# Reading approximation errors as areas

In an area diagram, fix the unit first, then ask how often each piece is counted. Here the whole square is the exact $\rho^3$ free-energy coefficient, $\lambda^2$, for a model of many non-crossing surface steps at density $\rho$, with inverse-square repulsion. The blue square is the coefficient for wandering without repulsion; $a=\lambda(\lambda-1)$ is that for repulsion between straight steps.

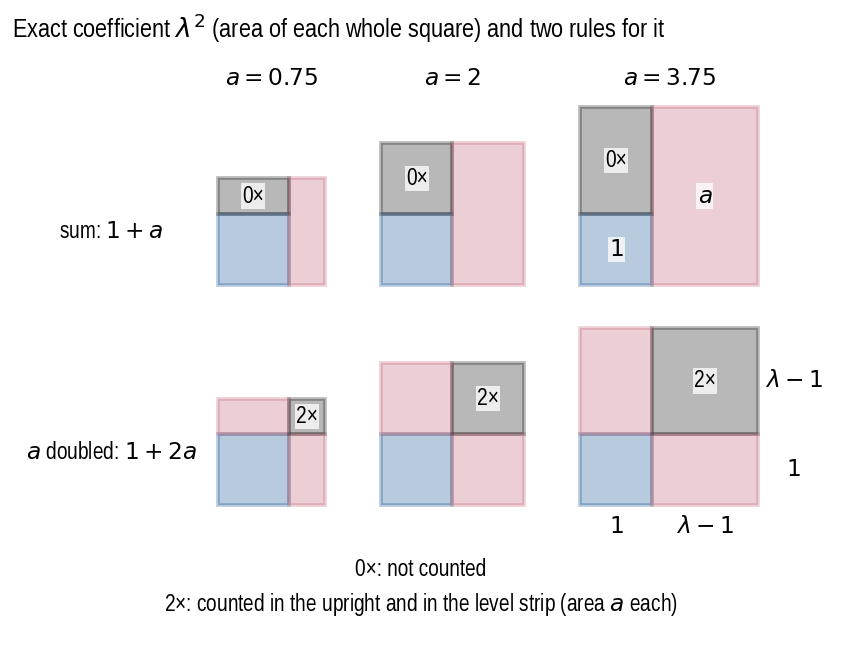

**Read the grey.** In the top row it is missing from the estimate; in the bottom row it is counted once too often. The exact value therefore lies between the two rules.

**Put numbers on it.** At $a=3.75$, the blue side fits 1.5 times along the lower grey side. The sum is thus low by $1\times1.5=1.5$, and doubling is high by $1.5^2=2.25$.

**Choose a rule.** Compare the greys within each column. In one they match; to its left doubling is closer, to its right the sum.

**Follow the shapes.** As $a$ grows, the upper grey keeps its width and lengthens in one direction only, so its share of the whole eventually vanishes. The lower grey grows in both directions and ends up filling nearly everything. Towards $a=0$ this reverses: the small square shrinks faster than the strip. For a value good at every $a$, use $\lambda^2$ itself, at the price of one square root: $\lambda=(1+\sqrt{1+4a})/2$.